# Overlay from alternating linewidths: limits and scaling

## Geometry and estimator

In a trench-tone double-patterned grating, exposures A and B each print trenches at pitch $2p$. The lines are the material left between trenches. Number the trenches $k=0,\dots,2N$ from left to right, with even $k$ from A and odd $k$ from B.

Trench $k$ has width $w_k$ and centre $x_k$, the midpoint of its etched edges. The expected centres are $kp$ for A and $kp+\delta$ for B, so the overlay offset $\delta$ is positive when B is displaced to the right. Line $k$ lies between trenches $k-1$ and $k$ and has width

$$L_k=x_k-x_{k-1}-\tfrac12(w_k+w_{k-1}),\qquad k=1,\dots,2N.$$

Let $w_A$ and $w_B$ be the expected trench widths and $L_0=p-(w_A+w_B)/2$. Odd lines have expected width $L_0+\delta$, even lines $L_0-\delta$. Assume $|\delta|<L_0$ and that no trenches merge. With bars for means over the $N$ lines of a class,

$$\hat\delta=\frac{\bar L_{\rm odd}-\bar L_{\rm even}}{2}=\frac1{2N}\sum_{k=1}^{2N}(-1)^{k+1}L_k$$

is an unbiased estimator of $\delta$. Both $w_A$ and $w_B$ cancel, whether or not they are equal. More generally, each interior trench narrows one odd and one even line by the same amount, so an arbitrary set of widths contributes $(w_{2N}-w_0)/(4N)$ to $\hat\delta$.

**Setting.** An EUV grating has $N$ = 100 lines per class and a within-class standard deviation $s$ = 0.7 nm. Assume a model geometry with $p$ = 24 nm, $w_A$ = 12 nm, $w_B$ = 13 nm and $\delta$ = 0.3 nm. Its expected linewidths are 11.8 nm (odd) and 11.2 nm (even).

## Dimensional analysis

Take the fluctuations to be additive, with zero mean and with statistics independent of $p$, $w_A$, $w_B$ and $\delta$. Then $\hat\delta-\delta$ is a linear combination of fluctuations and contains none of these four lengths. Its standard deviation, the standard error $\sigma$, is therefore $s$ times a function of $N$ and of the correlations between lines.

For independent lines each class mean has variance $s^2/N$, so

$$\sigma_0^2=\frac14\left(\frac{s^2}{N}+\frac{s^2}{N}\right),\qquad \sigma_0=\frac{s}{\sqrt{2N}}.$$

The setting gives $\sigma_0$ = 0.0495 nm. A target $\sigma_t$ requires $N\ge s^2/(2\sigma_t^2)$, which is 392 lines per class for $\sigma_t$ = 0.025 nm.

Four further dimensionless groups are varied below, one at a time:

- the correlation $\rho$ of neighbouring linewidths;
- the measured length over the roughness correlation length, $y=\ell/\xi$;
- a reading bias over the noise, $b/s$;
- the offset over the noise, $\delta/s$.

Corrections to square roots follow from $\sqrt{1+t}=1+t/2+O(t^2)$.

## Neighbour correlation

Give each trench a centre fluctuation of variance $\sigma_x^2$ and a width fluctuation of variance $\sigma_w^2$, all mutually independent. Displacing a trench widens one neighbouring line and narrows the other; widening it narrows both. Hence

$$s^2=2\sigma_x^2+\tfrac12\sigma_w^2,\qquad \rho s^2=\operatorname{Cov}(L_k,L_{k+1})=\tfrac14\sigma_w^2-\sigma_x^2,$$

and $|\rho|\le 1/2$. Lines that share no trench are independent. Neighbours are uncorrelated when $\sigma_w=2\sigma_x$, which is also the condition for the two edges of a trench to be uncorrelated.

The alternating sum contains $2N$ variances and $2N-1$ neighbouring pairs of opposite sign:

$$\sigma^2=\frac{2Ns^2-2(2N-1)\rho s^2}{4N^2}=\sigma_0^2\left(1-2\rho+\frac{\rho}{N}\right).$$

For $|\rho|\ll1$ this gives $\sigma\simeq\sigma_0\,[1-\rho\,(1-1/(2N))]$.

For $\rho<1/2$ define $N_\rho=\rho/(1-2\rho)$, so that $\sigma^2=\sigma_0^2(1-2\rho)(1+N_\rho/N)$. The two regimes are

$$\sigma\simeq\sigma_0\sqrt{1-2\rho}\left(1+\frac{N_\rho}{2N}\right)\quad(N\gg|N_\rho|),$$

$$\sigma\simeq\frac{s}{N}\sqrt{\frac{\rho}{2}}\left(1+\frac{N}{2N_\rho}\right)\quad(N\ll N_\rho).$$

Since $(1-2\rho)s^2=4\sigma_x^2$, placement noise sets the leading term at large $N$. The $1/N$ regime needs $N_\rho>1$, that is $\rho>1/3$. At fixed $N$ the crossover lies at $\rho=N/(2N+1)$, here 0.4975.

| Trench noise | $\rho$ | $\sigma$ | Setting (nm) |
|---|---|---|---|
| Placement alone | $-1/2$ | $(s/\sqrt N)\sqrt{1-1/(4N)}$ | 0.0699 |
| Uncorrelated edges | $0$ | $s/\sqrt{2N}$ | 0.0495 |
| Width alone | $1/2$ | $s/(2N)$ | 0.00350 |

At fixed $s$ the variance falls linearly with $\rho$, so the first and last rows bound $\sigma$ in this model. In particular $\sigma<\sqrt2\,\sigma_0$.

The variance of the alternating sum gives the standard errors plotted against $N$, at fixed $s$ = 0.7 nm, for the three rows of the table and for $\rho$ = 0.4975. Uncorrelated edges give $\sigma\propto N^{-1/2}$, as does placement alone at large $N$, whereas width noise alone gives $\sigma\propto N^{-1}$. The curve for $\rho$ = 0.4975 follows the width-only line at small $N$ and bends towards $N^{-1/2}$ around $N_\rho$ = 100, beyond which even this small share of placement noise dominates.

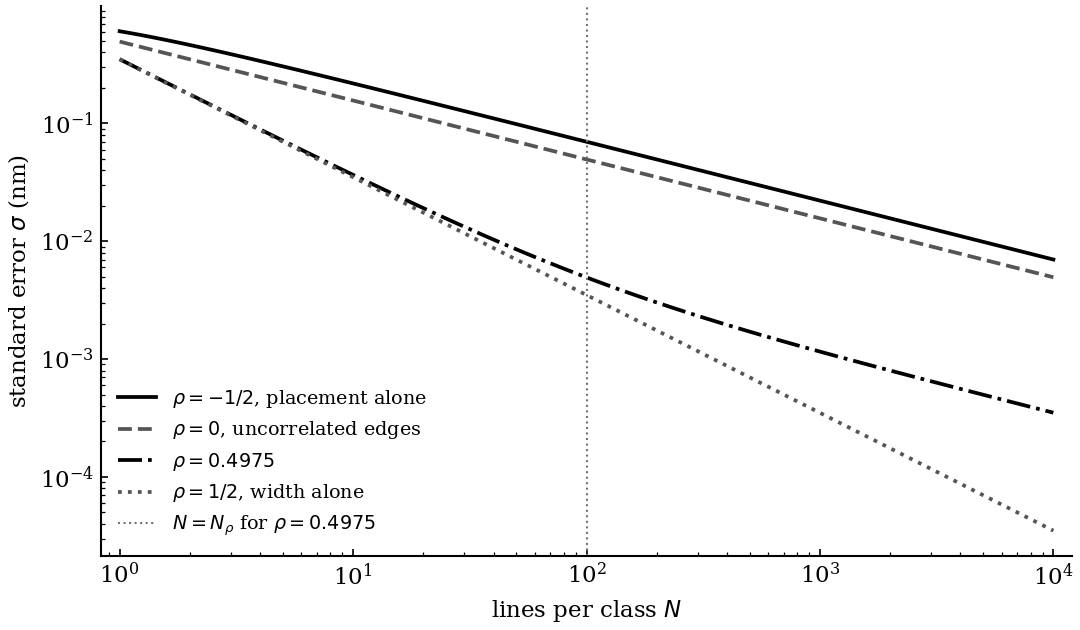

## Measured length

Return to independent lines. Let each $L_k$ be an average over a length $\ell$ along the line. Assume stationary width roughness with covariance $r^2e^{-|z|/\xi}$ at separation $z$. Then

$$s^2=\frac{2r^2}{\ell^2}\int_0^\ell(\ell-z)\,e^{-z/\xi}\,dz=r^2g(y),\qquad g(y)=\frac{2(y-1+e^{-y})}{y^2}.$$

Expanding the exponential for small $y$, and dropping it for large $y$, gives

$$s\simeq r\left(1-\frac y6\right)\quad(y\ll1),\qquad s\simeq r\sqrt{\frac2y}\left(1-\frac1{2y}\right)\quad(y\gg1).$$

The leading terms meet at $y=2$. For short segments $\sigma_0$ is independent of $\ell$ at leading order. For long segments

$$\sigma_0\simeq r\sqrt{\frac{\xi}{N\ell}}=r\sqrt{\frac{2p\xi}{\mathcal A}},\qquad \mathcal A=2Np\ell,$$

so line count and length enter through the measured area $\mathcal A$.

Assume that the given $s$ refers to $\ell$ = 100 nm, with an assumed $\xi$ = 10 nm. The model then has $r$ = 1.65 nm, and the area law gives 0.0522 nm against the full 0.0495 nm. Doubling $\ell$ multiplies $\sigma_0$ by 0.726; doubling $N$ multiplies it by 0.707.

## Reading bias

Let the measurement add fixed errors $b_{\rm odd}$ and $b_{\rm even}$ to the two classes. Their common part cancels, leaving a bias $b=(b_{\rm odd}-b_{\rm even})/2$ in $\hat\delta$. For independent lines the root-mean-square error is

$$\varepsilon=\sqrt{\sigma_0^2+b^2}=\sigma_0\sqrt{1+\frac{N}{N_b}},\qquad N_b=\frac{s^2}{2b^2},$$

with limits

$$\varepsilon\simeq\sigma_0\left(1+\frac{N}{2N_b}\right)\quad(N\ll N_b),\qquad \varepsilon\simeq|b|\left(1+\frac{N_b}{2N}\right)\quad(N\gg N_b).$$

Adding lines beyond $N_b$ lowers $\varepsilon$ by less than a factor $\sqrt2$. An assumed $b$ = 0.03 nm gives $N_b$ = 272 and $\varepsilon$ = 0.0579 nm. The setting lies on the noise-dominated side, $N<N_b$.

## Size of the offset

**Pooled widths.** A line drawn at random from both classes has mean width $L_0$ and variance $s_{\rm pool}^2=s^2+\delta^2$. Thus

$$s_{\rm pool}\simeq s\left(1+\frac{\delta^2}{2s^2}\right)\quad(|\delta|\ll s),\qquad s_{\rm pool}\simeq|\delta|\left(1+\frac{s^2}{2\delta^2}\right)\quad(|\delta|\gg s).$$

The crossover is $|\delta|=s$. The model has $s_{\rm pool}$ = 0.762 nm; using it in place of $s$ would overstate $\sigma_0$ by 8.8 %.

**Class means.** For independent, unbiased readings the signal-to-noise ratio is $u=|\delta|/\sigma_0=\sqrt{2N}\,|\delta|/s$. It reaches 1 at an offset smaller than the pooled crossover by the factor $\sqrt{2N}$ = 14.1. In the window $\sigma_0<|\delta|<s$ the offset exceeds its standard error while supplying less than half of the pooled variance. The model offset lies in this window, with $u$ = 6.06.

**Unlabelled classes.** If it is unknown which trenches belong to A, the sign of $\hat\delta$ is undetermined and $|\hat\delta|$ is reported. Take the fluctuations to be Gaussian. Splitting the integral over $\hat\delta$ at zero gives the expectation

$$m(u)=\frac{\langle|\hat\delta|\rangle}{\sigma_0}=\sqrt{\frac2\pi}\,e^{-u^2/2}+u\operatorname{erf}\frac{u}{\sqrt2}.$$

The Taylor series and the large-argument expansion of the error function give

$$m\simeq\sqrt{\frac2\pi}\left(1+\frac{u^2}{2}\right)\quad(u\ll1),\qquad m\simeq u+\sqrt{\frac2\pi}\,\frac{e^{-u^2/2}}{u^2}\quad(u\gg1).$$

The leading terms meet at $u=\sqrt{2/\pi}$. At zero offset the expected magnitude is $s/\sqrt{\pi N}$, which is 0.0395 nm in the setting.

## Crossovers

| Quantity | Variable | Below crossover | Above crossover | Crossover | Model value |
|---|---|---|---|---|---|
| $\sigma$, for $0<\rho<1/2$ | $N$ | $\propto N^{-1}$ | $\propto N^{-1/2}$ | $\rho/(1-2\rho)$ | 100 at $\rho$ = 0.4975 |
| $\sigma_0$ | $\ell$ | constant | $\propto\ell^{-1/2}$ | $2\xi$ | 20 nm |
| $\varepsilon$ | $N$ | $\propto N^{-1/2}$ | $\lvert b\rvert$ | $s^2/(2b^2)$ | 272 |
| $\langle\lvert\hat\delta\rvert\rangle$ | $\lvert\delta\rvert$ | $s/\sqrt{\pi N}$ | $\lvert\delta\rvert$ | $s/\sqrt{\pi N}$ | 0.0395 nm |
| $s_{\rm pool}$ | $\lvert\delta\rvert$ | $s$ | $\lvert\delta\rvert$ | $s$ | 0.7 nm |